\section*{Half a dopant plasmon: the energy scale of a tunnelling contact}

An electron at the bulk conduction-band edge of n-type silicon can reach a TiSi$_2$ contact by tunnelling through the depletion layer between them. For a fully depleted layer of uniform ionised donor density $N_+$ and band bending $E_b$, the transmission is
\begin{equation}
T=\exp\!\left(-\frac{E_b}{E_{00}}\right),\qquad
E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N_+}{m\varepsilon}} .
\label{eq:claim}
\end{equation}
The energy $E_{00}$ is half of $\hbar$ times a plasma frequency. Below, a wrong attempt comes first, then the symptom that exposes it, then the derivation of \eqref{eq:claim}. At each line marked \textbf{Predict}, cover the text below it and write down your answer.

\section*{Model and conventions}

\begin{itemize}
\item \textbf{Geometry.} The silicide fills $x<0$ and the silicon fills $x>0$. All quantities depend on $x$ alone. SI units are used, and $q>0$ is the elementary charge.
\item \textbf{Energy.} $U(x)$ is the conduction-band edge, measured from its value in the bulk silicon. The band bending is $E_b=U(0)$. The tunnelling electron has energy $E=0$.
\item \textbf{Phosphorus.} The chemical concentration is uniform, $N_P=$ 10²⁰~cm$^{-3}$. In the model, a density $N_+$ of these atoms is singly ionised at every depth, and the rest are neutral at every depth. There are no acceptors, and holes are left out.
\item \textbf{Reading.} The free-electron density in the undepleted silicon is $n=$ 6 × 10¹⁹~cm$^{-3}$, a made-up reading for this exercise.
\item \textbf{Depletion.} There are no free electrons in $0<x<W$. For $x>W$ the silicon is neutral and its bands are flat.
\item \textbf{Parameters.} The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$ with $\varepsilon_r=$ 11.7 at 300~K (compiled value, Ioffe Institute). The tunnelling mass is assumed to be $m=$ 0.3~$m_e$, the same in all directions, and the band bending is assumed to be $E_b=$ 0.6~eV. The barrier contains no image-charge term.
\item \textbf{Transmission.} The WKB exponential is used with its prefactor set to 1:
\begin{equation}
T=\exp\!\left(-2\int_0^W\kappa\,dx\right),\qquad
\kappa(x)=\frac{\sqrt{2mU(x)}}{\hbar}.
\label{eq:wkb}
\end{equation}
\end{itemize}

Because $m$ and $E_b$ are assumed, the numerical results below belong to this model contact.

\section*{A wrong attempt}

\textbf{This attempt is wrong, and so is its final number.} Look for the faulty line as you read.

The electrostatic potential $\phi$ obeys $\phi''=-\rho/\varepsilon$, where $\rho$ is the charge density. An electron has charge $-q$, so $U=-q\phi$ up to a constant, and $U''=q\rho/\varepsilon$. The wafer is doped with phosphorus at concentration $N_P$, so the attempt writes
\begin{equation}
\rho=qN_P,\qquad U''=\frac{q^2N_P}{\varepsilon}\qquad(0<x<W_P).
\label{eq:wrong}
\end{equation}

\textbf{Predict.} Which two conditions at $x=W_P$ fix the solution?

The bands are flat beyond the edge of the layer, and $U$ and $U'$ are continuous there. Hence $U(W_P)=0$ and $U'(W_P)=0$. Integrating twice gives
\begin{equation}
U(x)=\frac{q^2N_P}{2\varepsilon}(W_P-x)^2 .
\label{eq:wrongU}
\end{equation}
Setting $U(0)=E_b$ gives the width
\begin{equation}
W_P=\sqrt{\frac{2\varepsilon E_b}{q^2N_P}},
\label{eq:wrongW}
\end{equation}
which is 2.79~nm here. In terms of this width, $U=E_b(1-x/W_P)^2$.

\textbf{Predict.} The barrier is quadratic in $x$. How does $\kappa$ depend on $x$?

It is linear, because $\kappa$ contains the square root of $U$. The integral is the area of a triangle:
\begin{equation}
2\int_0^{W_P}\kappa\,dx
=\frac{2\sqrt{2mE_b}}{\hbar}\,\frac{W_P}{2}
=\frac{W_P\sqrt{2mE_b}}{\hbar}.
\label{eq:triangle}
\end{equation}
Inserting \eqref{eq:wrongW} gives
\begin{equation}
2\int_0^{W_P}\kappa\,dx=\frac{E_b}{E_P},\qquad
E_P=\frac{q\hbar}{2}\sqrt{\frac{N_P}{m\varepsilon}} .
\label{eq:wrongE}
\end{equation}
The attempt therefore reports a characteristic energy of 99.1~meV, an exponent $E_b/E_P$ of 6.05 and a transmission of 0.00235. These three values are wrong.

\section*{The symptom}

The formula has the units of an energy, and the integral is correct for the barrier it was given. A different check is needed: compare the charge in the attempt with the reading $n$.

\textbf{Predict.} In the attempt, what is the net charge density just beyond $x=W_P$?

The doping is uniform, so the fixed charge density $qN_P$ continues into the undepleted silicon. The free electrons there contribute $-qn$. The sum is
\begin{equation}
\rho_{\text{net}}=q(N_P-n).
\label{eq:net}
\end{equation}
It corresponds to 4.00 × 10¹⁹ uncompensated elementary charges per cm$^3$. The attempt assumed that this region was neutral.

The contradiction can be expressed as an energy. Start from $U=U'=0$ at $x=W_P$, hold $n$ at its reading, and integrate $U''=q\rho_{\text{net}}/\varepsilon$ into the region that should be flat:
\begin{equation}
U(x)=\frac{q^2(N_P-n)}{2\varepsilon}(x-W_P)^2\qquad(x>W_P).
\label{eq:rise}
\end{equation}

\textbf{Predict.} How far has the band edge risen one further width into the silicon, at $x=2W_P$?

From \eqref{eq:wrongW}, $q^2N_PW_P^2/(2\varepsilon)=E_b$. Therefore
\begin{equation}
U(2W_P)=E_b\left(1-\frac{n}{N_P}\right),
\label{eq:symptom}
\end{equation}
which is 0.240~eV. The flat-band condition requires zero. The charge assigned to the phosphorus is thus incompatible with the reading and with the boundary conditions that the attempt itself used.

\section*{The faulty line}

The fault is in \eqref{eq:wrong}, at $\rho=qN_P$. Poisson's equation counts charge, whereas $N_P$ counts phosphorus atoms, including the neutral ones. In the depletion layer the charge density is
\begin{equation}
\rho=qN_+ .
\label{eq:right}
\end{equation}
The steps from \eqref{eq:wrongU} to \eqref{eq:wrongE} treat the density as a constant symbol. They stay valid when $N_+$ replaces $N_P$. The derivation below takes a second route, which shows where the plasma frequency comes from.

\section*{The mended derivation}

\subsection*{Step 1: find the charged density}

\textbf{Predict.} Which condition turns the reading $n$ into a value of $N_+$?

It is the neutrality of the undepleted silicon. The positive charges there are the ionised donors and the negative charges are the free electrons, so
\begin{equation}
q(N_+-n)=0\quad\Longrightarrow\quad N_+=n .
\label{eq:neutral}
\end{equation}
In the model the ionised density is the same at every depth, so this value also holds inside the depletion layer. It is 6 × 10¹⁹~cm$^{-3}$, a fraction $f=N_+/N_P=$ 0.60 of the chemical concentration.

\subsection*{Step 2: recognise the barrier}

Let $s=W-x$ be the distance from the inner edge of the depletion layer. Then $U''=q^2N_+/\varepsilon$, with $U=0$ and $dU/ds=0$ at $s=0$, gives
\begin{equation}
U(s)=\frac{q^2N_+}{2\varepsilon}\,s^2 .
\label{eq:parabola}
\end{equation}

\textbf{Predict.} Which mechanical system has a potential energy of this form?

A harmonic oscillator has $U=\tfrac12 m\omega^2s^2$. Comparing coefficients gives
\begin{equation}
\omega^2=\frac{q^2N_+}{m\varepsilon}.
\label{eq:omega}
\end{equation}
The depletion barrier is one side of an oscillator parabola, cut off at $s=W$, where it meets the silicide.

\subsection*{Step 3: identify the frequency}

Consider a neutral slab with fixed ions of density $N_+$ and mobile electrons of density $N_+$ and mass $m$, in a background of permittivity $\varepsilon$. Shift all the electrons by a small distance $u$ along the slab normal. Layers of charge per area $\pm qN_+u$ appear at the two faces.

\textbf{Predict.} What force acts on an electron between the faces?

The positive layer is left behind, and the negative layer lies ahead. The field between them points along the shift and has the value $qN_+u/\varepsilon$. The force on an electron is opposite to the field, so
\begin{equation}
m\ddot u=-\frac{q^2N_+}{\varepsilon}\,u .
\label{eq:slab}
\end{equation}
The slab oscillates at the plasma frequency $\omega_p=\sqrt{q^2N_+/(m\varepsilon)}$, which equals $\omega$ in \eqref{eq:omega}. The two frequencies agree because the same uniform ion charge produces the restoring force in the slab and the curvature of the barrier.

\subsection*{Step 4: integrate under the barrier}

With $U=\tfrac12m\omega_p^2s^2$, the decay constant is $\kappa=m\omega_ps/\hbar$. Hence
\begin{equation}
2\int_0^W\kappa\,ds=\frac{m\omega_pW^2}{\hbar}.
\label{eq:action}
\end{equation}

\textbf{Predict.} How can $W$ be eliminated without solving for it?

At the silicide interface $s=W$ and $U=E_b$, so $m\omega_p^2W^2=2E_b$. Dividing by $\hbar\omega_p$ gives
\begin{equation}
\frac{m\omega_pW^2}{\hbar}=\frac{2E_b}{\hbar\omega_p}.
\label{eq:ratio}
\end{equation}
The transmission is therefore
\begin{equation}
T=\exp\!\left(-\frac{E_b}{E_{00}}\right),\qquad
E_{00}=\frac{\hbar\omega_p}{2}
=\frac{q\hbar}{2}\sqrt{\frac{N_+}{m\varepsilon}} .
\label{eq:final}
\end{equation}
This is \eqref{eq:claim}. It holds for the premises used: uniform ionised density, full depletion, a single mass, no image-charge term, an electron at the bulk band edge, and a WKB prefactor of 1.

\subsection*{Step 5: interpret the half}

\textbf{Predict.} Where else does $\hbar\omega_p/2$ appear in the quantum mechanics of a parabola?

It is the ground-state energy of the complete oscillator. Its ground-state wave function $\psi_0=\exp[-m\omega_ps^2/(2\hbar)]$, written without normalisation, satisfies
\begin{equation}
-\frac{\hbar^2}{2m}\frac{d^2\psi_0}{ds^2}+\frac12m\omega_p^2s^2\psi_0
=\frac{\hbar\omega_p}{2}\,\psi_0 .
\label{eq:ground}
\end{equation}
Moreover, $|\psi_0(W)/\psi_0(0)|^2=\exp(-m\omega_pW^2/\hbar)$, which is the WKB factor obtained from \eqref{eq:action}. The tunnelling electron itself has energy zero, so the equality concerns the two exponential factors and not the two energies.

\subsection*{Step 6: insert the numbers and repeat the check}

With $N_+=n$, the plasmon energy $\hbar\omega_p$ is 154~meV, and half of it is $E_{00}=$ 76.8~meV. The exponent $E_b/E_{00}$ is 7.82, and the transmission is 4.03 × 10⁻⁴.

Now repeat the test that exposed the attempt. Beyond $x=W$ the net charge density is $q(N_+-n)=0$. With $U=U'=0$ at the edge, the band edge stays at zero at every larger $x$, as the flat-band condition requires.

The wrong attempt and the mended derivation are compared through their band edges $U(x)$, both at $E_b=$ 0.6~eV, $N_P=$ 10²⁰~cm$^{-3}$ and $n=$ 6 × 10¹⁹~cm$^{-3}$, with the net charge beyond each depletion edge included. The attempt's barrier is thinner, and its band edge rises again beyond $W_P$, where it should be flat. The mended band edge reaches zero at $W$ and stays there.

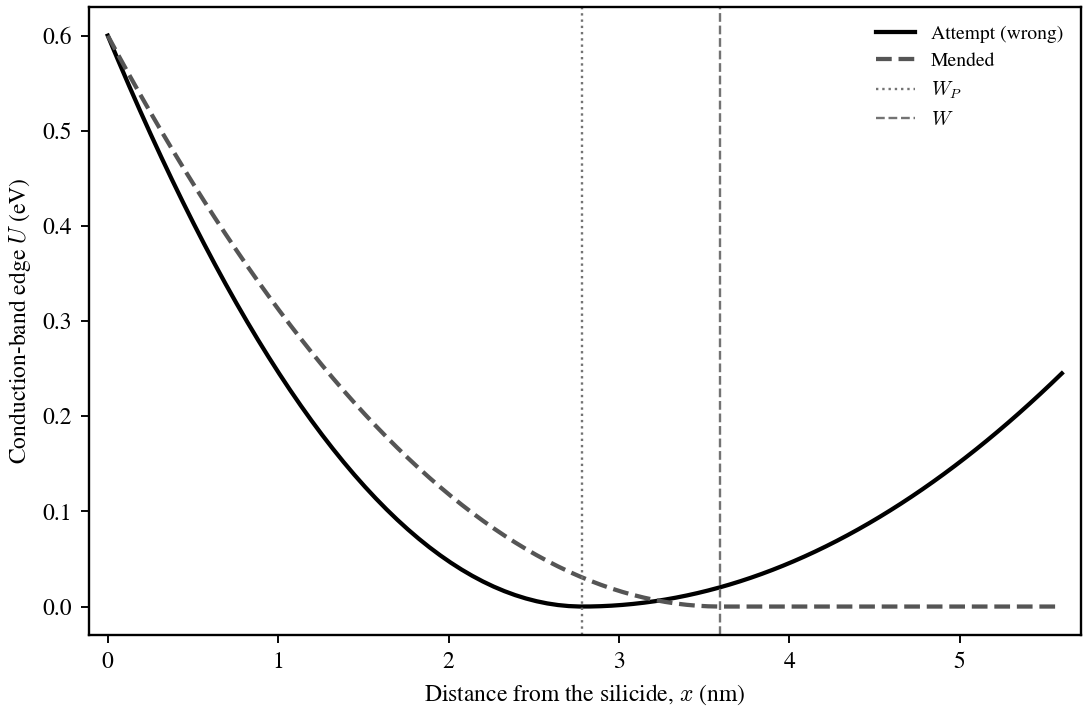

\section*{The size of the error}

\textbf{Predict.} The attempt used a density that is too large. Does it make the transmission too large or too small?

A larger density makes the layer thinner at fixed $E_b$, and the exponent in \eqref{eq:triangle} is proportional to the width. The attempt therefore overestimates the transmission.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Attempt (wrong) & Mended \\
\hline
Density in Poisson's equation (cm$^{-3}$) & 10²⁰ & 6 × 10¹⁹ \\
Depletion width (nm) & 2.79 & 3.60 \\
Characteristic energy (meV) & 99.1 & 76.8 \\
Exponent & 6.05 & 7.82 \\
Transmission & 0.00235 & 4.03 × 10⁻⁴ \\
\hline
\end{tabular}
\end{center}

To obtain the error in closed form, use $f=N_+/N_P$. The characteristic energy scales as the square root of the density, so $E_P=E_{00}/\sqrt f$. The wrong exponent is then $\sqrt f\,E_b/E_{00}$, and
\begin{equation}
\frac{T_P}{T}=\exp\!\left[\frac{E_b}{E_{00}}\left(1-\sqrt f\right)\right],
\label{eq:error}
\end{equation}
where $T_P$ is the transmission from the attempt.

In this model contact the density is too large by a factor of 1.67. The square root reduces this to a factor of 1.29 in the characteristic energy. The exponential then raises it to a factor of 5.82 in the transmission, which is larger than the factor in the density.

\section*{Practice}

\textbf{Problem 1.} The band bending is doubled, while $N_P$ and $n$ stay the same. Predict what happens to the error factor $T_P/T$.

\textit{Solution.} Neither $E_{00}$ nor $f$ depends on $E_b$. The exponent in \eqref{eq:error} doubles, so the error factor is squared. Its new value is 33.9.

\textbf{Problem 2.} A transmission of 0.001 is required at the original band bending. Find the ionised density. Then find the chemical concentration, assuming that the ionised fraction $f$ keeps its value.

\textit{Solution.} Taking the logarithm of \eqref{eq:final} gives $E_{00}=E_b/\ln(1/T)$. Solving the definition of $E_{00}$ for the density gives
\begin{equation}
N_+=\frac{4m\varepsilon}{q^2\hbar^2}\left[\frac{E_b}{\ln(1/T)}\right]^2 .
\label{eq:design}
\end{equation}
The result is 7.68 × 10¹⁹~cm$^{-3}$. This is the density of charges. The chemical concentration is $N_+/f$, or 1.28 × 10²⁰~cm$^{-3}$. Stopping at the first number and ordering that many phosphorus atoms would repeat the slip in reverse.

\textbf{Problem 3.} The reading $n$ carries a relative error of 2\%. By how much does $\ln T$ change, to first order?

\textit{Solution.} Since $\ln T=-E_b/E_{00}$ and $E_{00}\propto N_+^{1/2}$,
\begin{equation}
\frac{d\ln T}{d\ln N_+}=\frac{E_b}{2E_{00}} .
\label{eq:slope}
\end{equation}
This slope is 3.91 for the mended contact. Multiplying it by the relative error gives a change in $\ln T$ of magnitude 0.0782, with the same sign as the error in $n$.